# Predeposition with a stepped surface concentration

A surface is held at dopant concentration $C_1$ for diffusion budget $B_1$, and then at $C_2$ for budget $B_2$. The final profile and dose are

$$C(x)=C_1\,\mathrm{erfc}\frac{x}{2\sqrt{B_1+B_2}}+(C_2-C_1)\,\mathrm{erfc}\frac{x}{2\sqrt{B_2}},$$

$$Q=\frac{2}{\sqrt\pi}\left[C_1\sqrt{B_1+B_2}+(C_2-C_1)\sqrt{B_2}\right].$$

This page derives both formulas and applies them to a phosphorus source that is halved midway through a predeposition. In that case the second half of the run ends with less phosphorus in the silicon than the first half did.

## Premises and conventions

1. The silicon fills $x\ge 0$, with $x$ measured inward from the surface. The surface does not move, and the silicon starts free of the dopant.
2. The dopant is conserved inside the silicon. Its flux, positive inward, is $J=-D\,\partial C/\partial x$. The diffusivity $D>0$ may change with time, but not with position or concentration.
3. The surface concentration, taken just inside the silicon, is proportional to the source concentration. The factor is constant during the run, and the surface follows the source without delay. Halving the source therefore halves the surface concentration.
4. Within each stage the profile is smooth for $x\ge0$. It and its derivatives decay with depth fast enough that the integrals below converge and can be differentiated under the integral sign. As a stage begins, the profile approaches the profile left by the previous stage in mean square, meaning that the depth integral of the squared difference tends to zero.

The complementary error function is

$$\mathrm{erfc}\,u=\frac{2}{\sqrt\pi}\int_u^\infty e^{-v^2}\,dv,\qquad \mathrm{erfc}\,0=1,\qquad \mathrm{erfc}\,\infty=0.$$

## Step 1: replace time by budget

Conservation and the flux law give

$$\frac{\partial C}{\partial t}=D(t)\,\frac{\partial^2C}{\partial x^2}.$$

Define the budget $b(t)=\int_0^t D(t')\,dt'$. Since $D>0$, $b$ increases with time and can serve as the clock. The chain rule gives $\partial C/\partial t=D\,\partial C/\partial b$, so $D$ cancels:

$$\frac{\partial C}{\partial b}=\frac{\partial^2C}{\partial x^2}.$$

A budget has the dimension of length squared. At constant $D$, a stage of duration $t_k$ has $B_k=Dt_k$.

## Step 2: solve the first stage

For $0<b\le B_1$ the surface value is $C_1$. Try a profile that keeps its shape while it stretches:

$$C=C_1f(\eta),\qquad \eta=\frac{x}{2\sqrt b}.$$

The derivatives are

$$\frac{\partial C}{\partial b}=-\frac{C_1\eta}{2b}f'(\eta),\qquad \frac{\partial^2C}{\partial x^2}=\frac{C_1}{4b}f''(\eta).$$

Equating them gives $f''=-2\eta f'$, hence $f'=A\,e^{-\eta^2}$. The surface condition is $f(0)=1$, and decay with depth requires $f(\infty)=0$. Integrating $f'$ from zero to infinity gives

$$-1=A\int_0^\infty e^{-\eta^2}d\eta=\frac{A\sqrt\pi}{2},\qquad A=-\frac{2}{\sqrt\pi}.$$

Therefore $f=\mathrm{erfc}\,\eta$. With the shorthand

$$E(x,b)=\mathrm{erfc}\frac{x}{2\sqrt b},$$

the first-stage profile is $C=C_1E(x,b)$.

It also has the required empty start, because

$$\int_0^\infty E(x,b)^2\,dx=2\sqrt b\int_0^\infty(\mathrm{erfc}\,u)^2du=2\sqrt{\frac{b}{\pi}}\,(2-\sqrt2),$$

which tends to zero with $b$.

## Step 3: add the change at the surface

Let $\beta$ be the budget spent since the step, so that $b=B_1+\beta$ and $0<\beta\le B_2$. The diffusion equation is linear. The second stage can therefore be built from two parts:

- the original surface value $C_1$, which continues to act and has accumulated budget $B_1+\beta$;
- the change $C_2-C_1$, which began at the step and has accumulated budget $\beta$.

Their sum is

$$C(x,\beta)=C_1E(x,B_1+\beta)+(C_2-C_1)E(x,\beta).$$

This satisfies each requirement of the second stage:

- **Equation.** $E(x,b)$ satisfies the diffusion equation. Shifting the budget by the constant $B_1$ does not change that, and neither does adding solutions.
- **Surface.** At $x=0$ both functions equal 1, so $C=C_1+(C_2-C_1)=C_2$.
- **Start.** As $\beta\to0$, the first term approaches $C_1E(x,B_1)$, the profile left by stage one. The second term vanishes in mean square by the integral in Step 2.

Setting $\beta=B_2$ gives the stated profile.

The budgets in the two terms overlap. If each stage were instead given its own term, $C_1E(x,B_1)+C_2E(x,B_2)$, the surface value would be $C_1+C_2$, which violates the boundary condition whenever $C_1\neq0$.

## Step 4: show that there is no other solution

Suppose two profiles meet the premises in the same stage. Their difference $w$ obeys the diffusion equation, is zero at the surface and vanishes in mean square at the start of the stage. Integration by parts gives

$$\frac{d}{d\beta}\int_0^\infty w^2dx=2\int_0^\infty w\,\frac{\partial^2w}{\partial x^2}\,dx=-2\int_0^\infty\left(\frac{\partial w}{\partial x}\right)^2dx\le0.$$

The boundary terms are zero because $w=0$ at the surface and $w$ decays with depth. The integral of $w^2$ starts from zero, cannot increase and cannot be negative. It remains zero, so $w=0$. Applied first to stage one and then to stage two, this proves that the solution is unique.

## Step 5: integrate the dose

The dose $Q$ is the number of dopant atoms per unit surface area. Exchanging the order of integration gives

$$\int_0^\infty\mathrm{erfc}\,u\,du=\frac{2}{\sqrt\pi}\int_0^\infty e^{-v^2}\left(\int_0^v du\right)dv=\frac{2}{\sqrt\pi}\int_0^\infty v\,e^{-v^2}dv=\frac{1}{\sqrt\pi}.$$

With $x=2\sqrt b\,u$,

$$\int_0^\infty E(x,b)\,dx=2\sqrt{\frac b\pi}.$$

Applying this to both terms gives

$$Q(\beta)=\frac{2}{\sqrt\pi}\left[C_1\sqrt{B_1+\beta}+(C_2-C_1)\sqrt\beta\right],$$

and $\beta=B_2$ gives the stated dose.

The surface flux leads to the same result. Since $\partial E/\partial x=-1/\sqrt{\pi b}$ at $x=0$, the dose changes at the rate

$$\frac{dQ}{d\beta}=-\left.\frac{\partial C}{\partial x}\right|_{x=0}=\frac{1}{\sqrt\pi}\left[\frac{C_1}{\sqrt{B_1+\beta}}+\frac{C_2-C_1}{\sqrt\beta}\right].$$

Integrating from zero to $B_2$ and adding the first-stage dose $Q_1=2C_1\sqrt{B_1/\pi}$ recovers $Q(B_2)$.

## Check: restart from the first profile

The second stage can also be calculated without the overlapping budgets. Take the first profile as an initial condition and spread each of its slices with a Gaussian. Subtract a mirror-image Gaussian to keep the surface at zero, and then add the profile due to the new surface value:

$$C(x,\beta)=\int_0^\infty C_1E(y,B_1)\,\frac{e^{-(x-y)^2/4\beta}-e^{-(x+y)^2/4\beta}}{\sqrt{4\pi\beta}}\,dy+C_2E(x,\beta).$$

For $C_2=C_1/2$, $\beta=B_1$ and $x=\sqrt{B_1}$, numerical integration gives $C/C_1=$ 0.377325. The closed formula gives 0.377325.

## What a reduced source does

Let $0<C_2<C_1$ and define the fractional reduction $r=1-C_2/C_1$, so $0<r<1$.

### The dose first falls

The rate from Step 5 becomes

$$\frac{dQ}{d\beta}=\frac{C_1}{\sqrt\pi}\left[\frac1{\sqrt{B_1+\beta}}-\frac r{\sqrt\beta}\right].$$

It is negative when $\beta<r^2(B_1+\beta)$, which is the condition

$$\beta<\beta_m=\frac{r^2}{1-r^2}B_1.$$

Until $\beta_m$ the dopant leaves through the surface. After $\beta_m$ it enters again. At the minimum, $B_1+\beta_m=B_1/(1-r^2)$, and substitution gives

$$\frac{Q(\beta_m)}{Q_1}=\frac{1-r^2}{\sqrt{1-r^2}}=\sqrt{1-r^2}.$$

The dose returns to $Q_1$ when $\sqrt{B_1+\beta}=\sqrt{B_1}+r\sqrt\beta$. Squaring this and dividing by $\sqrt\beta>0$ gives $(1-r^2)\sqrt\beta=2r\sqrt{B_1}$, so

$$\beta_r=\frac{4r^2}{(1-r^2)^2}B_1.$$

For a halved source, $r=1/2$. The minimum is at $\beta_m=B_1/3$ and the return is at $\beta_r=16B_1/9$. A step midway through the budget has $B_2=B_1$, which lies between these two points. The run therefore ends while the dose is rising, but before it has returned to $Q_1$:

$$\frac{Q(B_1)}{Q_1}=\sqrt2-\frac12.$$

### The peak moves below the surface, then disappears

Differentiating the profile gives

$$\frac{\partial C}{\partial x}=-\frac{C_1e^{-x^2/4(B_1+\beta)}}{\sqrt{\pi(B_1+\beta)}}\,\bigl[1-\rho(x)\bigr],$$

$$\rho(x)=r\sqrt{\frac{B_1+\beta}{\beta}}\,\exp\left[-\frac{B_1x^2}{4\beta(B_1+\beta)}\right].$$

The concentration rises with depth where $\rho>1$ and falls where $\rho<1$. Since $\rho$ decreases with depth, an interior peak exists when $\rho(0)>1$. This is again $\beta<\beta_m$. Setting $\rho(x_p)=1$ gives its depth:

$$x_p^2=\frac{4\beta(B_1+\beta)}{B_1}\,\ln\left(r\sqrt{\frac{B_1+\beta}{\beta}}\right).$$

For $\beta\ge\beta_m$ the profile falls monotonically from the surface.

### The deep tail keeps the memory of $C_1$

The size of the correction relative to the first term is $rE(x,\beta)/E(x,B_1+\beta)$. Both functions tend to zero with depth, and the ratio of their derivatives, including the factor $r$, is $\rho(x)$. By L'Hôpital's rule the relative correction has the same limit as $\rho(x)$, namely zero. Deep in the silicon, the profile approaches the one obtained by holding $C_1$ throughout.

## Extension to several steps

Let stage $k$ have surface value $C_k$ and budget $B_k$, for $k=1,\dots,n$, and set $C_0=0$. Each change acts from the start of its own stage to the end of the run, so its budget is $R_k=B_k+B_{k+1}+\dots+B_n$. Repeating Step 3 at every change gives

$$C(x)=\sum_{k=1}^n(C_k-C_{k-1})\,\mathrm{erfc}\frac{x}{2\sqrt{R_k}},\qquad Q=\frac2{\sqrt\pi}\sum_{k=1}^n(C_k-C_{k-1})\sqrt{R_k}.$$

At the surface the sum telescopes to $C_n$. For $n=2$ the formulas reduce to those at the top of the page.

## Numerical illustration: phosphorus source halved midway

Consider a model phosphorus predeposition in silicon at constant temperature. The source is halved after 1800 s, and the run continues for another 1800 s. The model has an assumed diffusivity of 2 × 10⁻¹⁴ cm²/s and an assumed initial surface concentration of 4 × 10¹⁸ cm⁻³. After the step the surface concentration is 2.00 × 10¹⁸ cm⁻³.

The two budgets are equal, $B_1=B_2=$ 3.60 × 10⁻¹¹ cm², and $\sqrt{B_1}$ is 60 nm. The dose formula and $J(0)=D\,dQ/d\beta$ give the following history.

| Time after the step (s) | Dose (cm⁻²) | Dose relative to $Q_1$ | Inward surface flux (cm⁻² s⁻¹) |
|---|---|---|---|
| 0, just before the change | 2.71 × 10¹³ | 1 | 7.52 × 10⁹ |
| 180 | 2.41 × 10¹³ | 0.891 | −4.72 × 10⁹ |
| 600 | 2.35 × 10¹³ | 0.866 | 0 |
| 1800 | 2.48 × 10¹³ | 0.914 | 1.56 × 10⁹ |

At 180 s after the step, phosphorus is flowing out. The profile then peaks at a depth of 28.3 nm, where the concentration is 2.42 × 10¹⁸ cm⁻³. By the end of the run the peak has gone and phosphorus is entering again. The dose would return to $Q_1$ at 3200 s after the step, which is later than the end of the run.

Step 3 gives the stepped profiles plotted here against depth, for a diffusivity of 2 × 10⁻¹⁴ cm²/s, an initial surface concentration of 4 × 10¹⁸ cm⁻³ and a source halved after 1800 s of a run that lasts another 1800 s. The peak below the surface, present 180 s after the step, is gone by the end of the run. Deep in the silicon the final profile approaches that of a source held at $C_1$ for the same total time.

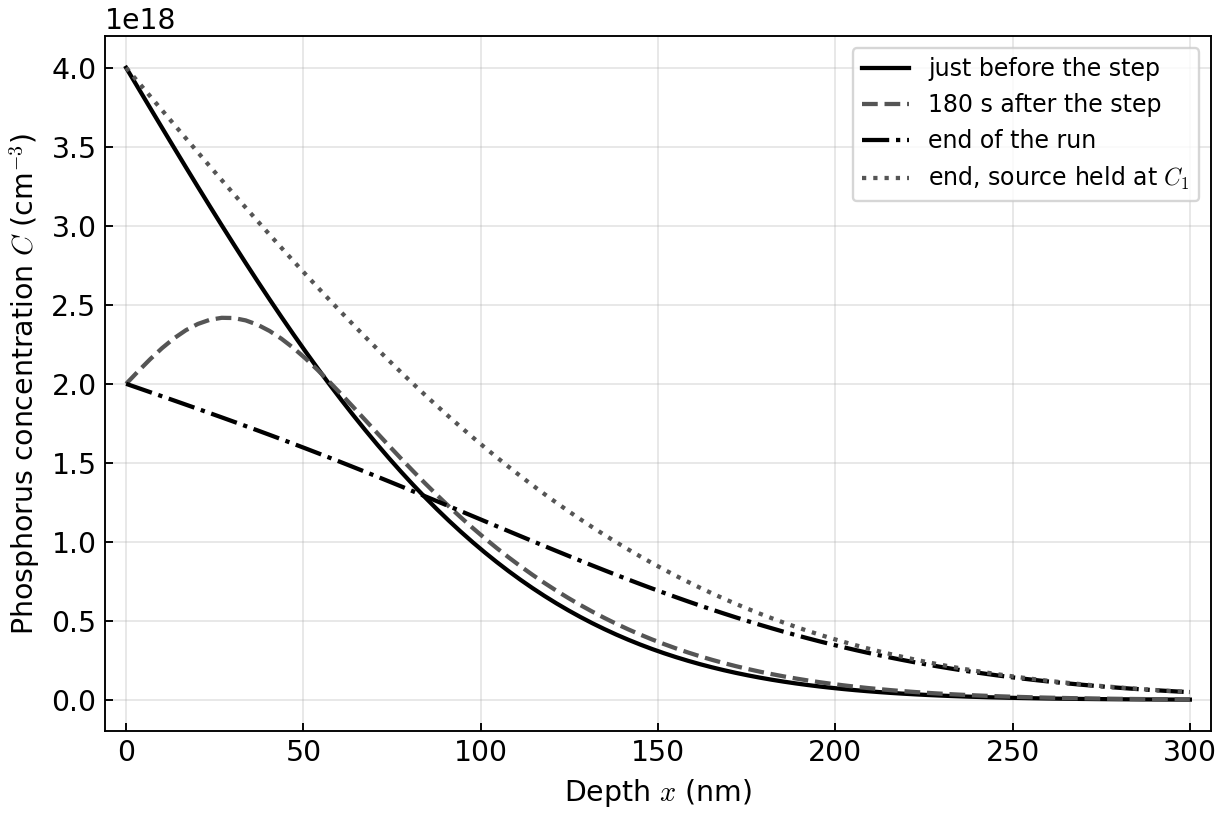

Now let the silicon contain a uniform acceptor concentration of 10¹⁶ cm⁻³. Define the junction depth $x_j$ as the depth at which the phosphorus concentration equals this value. Solving $C(x_j)=N_b$, with $N_b$ the acceptor concentration, compares the stepped run with one held at $C_1$ for the same total time:

| Run | Final dose (cm⁻²) | Junction depth (nm) |
|---|---|---|
| Source halved midway | 2.48 × 10¹³ | 362.7 |
| Source held at its initial value | 3.83 × 10¹³ | 362.8 |

In this model, halving the source midway lowers the final dose by 35.4 percent relative to the held source. It moves the junction by 0.14 nm, less than a thousandth of its depth.